# Why must the velocity and inverse-mass tables of a full-band solver satisfy a differential identity?

**Question**

I am preparing the conduction band of germanium, from the L minima up through the Γ minimum, for a deterministic Boltzmann solver on an energy grid. For each energy I store the density of states $g(E)$, the average $\langle v_iv_j\rangle$ and the average inverse-mass tensor. I was told to check the tables with

$$\frac{d}{dE}\Big[g\,\langle v_iv_j\rangle\Big]=g\,\Big\langle \frac{1}{\hbar^2}\frac{\partial^2 \varepsilon}{\partial k_i\,\partial k_j}\Big\rangle .$$

Why does this hold for a band that is neither parabolic nor isotropic? Which average is meant? And what happens in the grid cell where the Γ valley opens?

**Answer**

The identity follows from the periodicity of the band in $\mathbf k$. Below are two derivations, one by the divergence theorem and one by a rigid shift of the Brillouin zone, then a worked cell containing the Γ minimum, and finally the premises of each route.

## Conventions

Let $\varepsilon(\mathbf k)$ be one band, twice continuously differentiable and periodic in the reciprocal lattice. Its critical points, where $\nabla_{\mathbf k}\varepsilon=0$, are taken to be isolated. An energy is called regular if its surface $S_E=\{\varepsilon=E\}$ contains no critical point. Define

$$v_i=\frac1\hbar\,\partial_i\varepsilon,\qquad W_{ij}=\frac1{\hbar^2}\,\partial_i\partial_j\varepsilon,\qquad \partial_i\equiv\frac{\partial}{\partial k_i}.$$

With a factor 2 for spin, the density of states per volume and the average are

$$g(E)=\frac{2}{(2\pi)^3}\oint_{S_E}\frac{dS}{|\nabla_{\mathbf k}\varepsilon|},\qquad
g\,\langle A\rangle=\frac{2}{(2\pi)^3}\oint_{S_E}\frac{A\,dS}{|\nabla_{\mathbf k}\varepsilon|}.$$

So the average carries the weight $1/|\nabla_{\mathbf k}\varepsilon|$; it is not a plain average over surface area. Write

$$G_{ij}=g\langle v_iv_j\rangle,\qquad H_{ij}=g\langle W_{ij}\rangle .$$

The claim is $dG_{ij}/dE=H_{ij}$. For several bands or valleys, it holds for each and therefore for the sums $G_{ij}$ and $H_{ij}$.

## Derivation 1: divergence theorem

Take a regular energy $E$ and let $\Omega_E$ be the part of the zone where $\varepsilon<E$. Apply the divergence theorem to the vector field that has $v_j$ as its $i$-th component and zero elsewhere:

$$\int_{\Omega_E}\partial_i v_j\,d^3k=\oint_{S_E}v_j\,n_i\,dS .$$

Parts of the boundary of $\Omega_E$ lying on zone faces drop out: opposite faces carry equal $v_j$ and opposite outward normals.

On $S_E$ the outward normal points towards higher energy, so

$$n_i=\frac{\partial_i\varepsilon}{|\nabla_{\mathbf k}\varepsilon|}=\frac{\hbar v_i}{|\nabla_{\mathbf k}\varepsilon|}.$$

On the left, $\partial_i v_j=\hbar W_{ij}$. Dividing by $\hbar$ and multiplying by $2/(2\pi)^3$ gives

$$\frac{2}{(2\pi)^3}\int_{\Omega_E}W_{ij}\,d^3k=\frac{2}{(2\pi)^3}\oint_{S_E}\frac{v_iv_j\,dS}{|\nabla_{\mathbf k}\varepsilon|}=G_{ij}(E).$$

Thus $G_{ij}(E)$ is the inverse mass summed over all states below $E$.

Now raise $E$ by $dE$. The surface moves outward by $dE/|\nabla_{\mathbf k}\varepsilon|$, so the added volume element is $dS\,dE/|\nabla_{\mathbf k}\varepsilon|$. Hence

$$\frac{dG_{ij}}{dE}=\frac{2}{(2\pi)^3}\oint_{S_E}\frac{W_{ij}\,dS}{|\nabla_{\mathbf k}\varepsilon|}=H_{ij}(E),$$

which is the identity.

For a grid cell with regular end points $E_a<E_b$, subtract the two volume integrals and slice the remaining region into energy surfaces (coarea formula):

$$G_{ij}(E_b)-G_{ij}(E_a)=\int_{E_a}^{E_b}H_{ij}(E)\,dE .$$

Isolated critical points have zero volume, so this cell form remains valid when a band minimum lies inside the cell.

## Derivation 2: shifting the zone

This route uses neither a surface normal nor the divergence theorem. Choose a smooth function $F$ of energy and form

$$J(\mathbf q)=\frac{2}{(2\pi)^3}\int_{\rm BZ}F\big(\varepsilon(\mathbf k+\mathbf q)\big)\,d^3k .$$

The integrand is periodic and the integral covers one full period, so $J$ does not depend on $\mathbf q$. Its second derivatives at $\mathbf q=0$ therefore vanish. Since $\varepsilon$ is twice continuously differentiable on a bounded zone, the derivatives may be taken under the integral:

$$\int_{\rm BZ}\Big[F''(\varepsilon)\,\partial_i\varepsilon\,\partial_j\varepsilon+F'(\varepsilon)\,\partial_i\partial_j\varepsilon\Big]d^3k=0 .$$

Divide by $\hbar^2$, multiply by $2/(2\pi)^3$, and sort the states by energy:

$$\int\Big[F''(E)\,G_{ij}(E)+F'(E)\,H_{ij}(E)\Big]dE=0 .$$

Set $\varphi=F'$. Any smooth $\varphi$ that vanishes outside a bounded energy interval is allowed, because it has a smooth antiderivative $F$. Therefore

$$\int\varphi'(E)\,G_{ij}(E)\,dE=-\int\varphi(E)\,H_{ij}(E)\,dE\qquad\text{for all such }\varphi .$$

This says that $H_{ij}$ is the weak derivative of $G_{ij}$ over the whole energy axis, critical energies included. On an interval of regular energies both functions are continuous. The du Bois-Reymond lemma then makes $G_{ij}$ continuously differentiable there, with

$$\frac{dG_{ij}}{dE}=H_{ij}.$$

## One valley at a time

Both arguments also work for a single closed pocket, up to the energy where it joins another part of the band.

- In derivation 1, $\Omega_E$ is the interior of the pocket, and its closed surface is the whole boundary.
- In derivation 2, let $\varphi$ vanish above an energy below the joining energy and choose $F(E)=-\int_E^\infty\varphi(E')\,dE'$. Then $F(\varepsilon)$ is zero near the edge of the pocket and can be continued by zero outside it. Its integral over all $\mathbf k$ does not change under a shift.

L and Γ tables can thus be checked separately before they are added.

## A worked cell: L and Γ in germanium

Measure energy from the valence-band top. The model places the L minima at the fundamental gap, 0.66 eV (300 K, compiled value, Wing 2021), and the Γ minimum at the direct gap, 0.8 eV (room temperature, compiled value, Waroquiers 2013).

Let $e$ be the energy above a valley minimum and let $\mathbf k$ be measured from that minimum. In principal axes each valley obeys

$$\gamma\equiv e(1+\alpha e)=\sum_i\frac{\hbar^2k_i^2}{2m_i},\qquad s\equiv\frac{d\gamma}{de}=1+2\alpha e .$$

The assumed parameters are:

- L: $m_l=$ 1.6 $m_e$, $m_t=$ 0.08 $m_e$, $\alpha=$ 0.3 eV⁻¹
- Γ: $m=$ 0.04 $m_e$, $\alpha=$ 1.0 eV⁻¹

The numbers below are therefore results of this model.

**Density of states.** The ellipsoid below energy $e$ holds $(2\gamma)^{3/2}\sqrt{m_1m_2m_3}/(3\pi^2\hbar^3)$ states per volume. Its derivative is

$$g=\frac{2^{3/2}\sqrt{m_1m_2m_3}}{2\pi^2\hbar^3}\,\sqrt{\gamma}\,s .$$

**Velocity.** Differentiating the dispersion gives $v_i=\hbar k_i/(m_is)$. With $w_i=\hbar k_i/\sqrt{m_i}$ the energy surface is the sphere $|\mathbf w|^2=2\gamma$, on which the density-of-states weight is uniform. So $\langle w_i^2\rangle=2\gamma/3$ and

$$\langle v_i^2\rangle=\frac{2\gamma}{3m_is^2},\qquad G_{ii}=\frac{2^{3/2}\sqrt{m_1m_2m_3}}{3\pi^2\hbar^3m_i}\,\frac{\gamma^{3/2}}{s}.$$

**Inverse mass.** Differentiating $v_i$ once more, with $\partial_js=2\alpha\hbar v_j$, gives

$$W_{ij}=\frac{\delta_{ij}}{m_is}-\frac{2\alpha}{s}\,v_iv_j .$$

Averaging and using $4\alpha\gamma=s^2-1$,

$$\langle W_{ii}\rangle=\frac1{3m_i}\Big(\frac2s+\frac1{s^3}\Big).$$

**Direct check.** The energy derivative of the factor in $G_{ii}$ is

$$\frac{d}{de}\frac{\gamma^{3/2}}{s}=\frac32\sqrt\gamma-\frac{2\alpha\gamma^{3/2}}{s^2}=\frac{\sqrt\gamma}{2}\Big(2+\frac1{s^2}\Big).$$

Multiplied by the prefactor of $G_{ii}$, this equals $g\langle W_{ii}\rangle$, as required.

**Sum over L valleys.** The eight L points are the centres of the hexagonal zone faces. Opposite ones differ by a reciprocal-lattice vector, leaving four full ellipsoids with axes along the ⟨111⟩ directions. Their unit vectors satisfy $\sum\mathbf n\mathbf n^{T}=\tfrac43\,\mathbb 1$. The summed tensors are isotropic, and each valley contributes on average with $1/m_i$ replaced by

$$\frac1{m_c}=\frac13\Big(\frac1{m_l}+\frac2{m_t}\Big).$$

At $E_b=$ 0.9 eV the $xx$ entries are as follows. Multiplication by $m_e$ turns $G_{xx}$ into a density.

| Valleys | $g$ (eV⁻¹ cm⁻³) | $m_eG_{xx}$ (cm⁻³) | $m_eH_{xx}$ (eV⁻¹ cm⁻³) |
|---|---|---|---|
| L, four | 1.60 × 10²¹ | 1.79 × 10²¹ | 1.10 × 10²² |
| Γ, one | 2.17 × 10¹⁹ | 2.76 × 10¹⁹ | 4.06 × 10²⁰ |
| Sum | 1.62 × 10²¹ | 1.82 × 10²¹ | 1.14 × 10²² |

Now take the cell from $E_a=$ 0.7 eV to $E_b$, which contains the Γ minimum. The two sides of the cell form, times $m_e$, are

- difference of $G_{xx}$: 1.6939 × 10²¹ cm⁻³
- integral of $H_{xx}$: 1.6939 × 10²¹ cm⁻³

They agree. The integral is split at the Γ minimum, because $H_{xx}$ of that valley starts there as a square root.

Suppose the Γ valley has been left out of the $G$ table but kept in the $H$ table. The difference of $G_{xx}$ then falls short of the integral by 1.63 %, and the cell check exposes the fault.

A trapezoid through the two end values of $H_{xx}$ can mislead here:

| $G$ table | Shortfall of the trapezoid, relative to the difference of $G_{xx}$ |
|---|---|
| complete | 5.08 % |
| Γ missing | 3.51 % |

The faulty table gives the *smaller* mismatch, because the quadrature error and the missing valley partly cancel. For this cell the check needs the energy integral of $H_{xx}$, not its two end values.

The plot below shows $m_eH_{xx}$ across the cell from 0.7 to 0.9 eV, with the valley parameters given above, and the straight line that the trapezoid puts through the end values of the complete table. The line runs below the complete curve throughout the interior of the cell, which is the quadrature error. Near the upper end it rises above the curve for L alone, so the area under it lies closer to that of the faulty table.

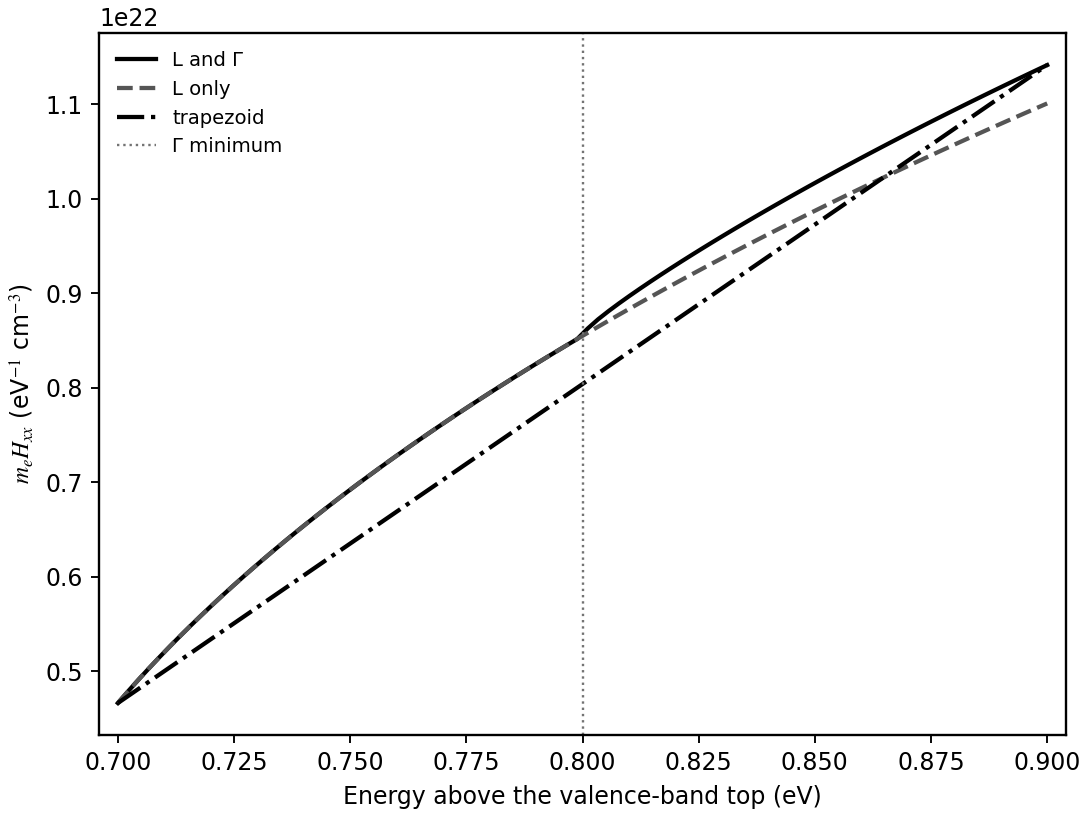

## What each route assumes

**Both routes** need a twice continuously differentiable band, isolated critical points, and either a full periodic zone or a closed pocket. They also need the $1/|\nabla_{\mathbf k}\varepsilon|$ weight. Neither uses parabolicity, isotropy, a scattering model or an equilibrium distribution.

**Derivation 1** additionally takes $E$ to be regular, so that $S_E$ has a normal and the shell thickness $dE/|\nabla_{\mathbf k}\varepsilon|$ is finite. It yields the pointwise identity, the meaning of $G_{ij}$ as a sum over the states below $E$, and the cell form.

**Derivation 2** additionally takes smooth test functions of energy and invariance of the $\mathbf k$ integral under a shift. It first yields the weak identity, without singling out critical energies. The pointwise identity then needs continuity of $G_{ij}$ and $H_{ij}$, which regular energies supply.

For your tables, this means comparing $G_{ij}(E_b)-G_{ij}(E_a)$ with the integral of $H_{ij}$ over each cell, valley by valley where the pockets are separate.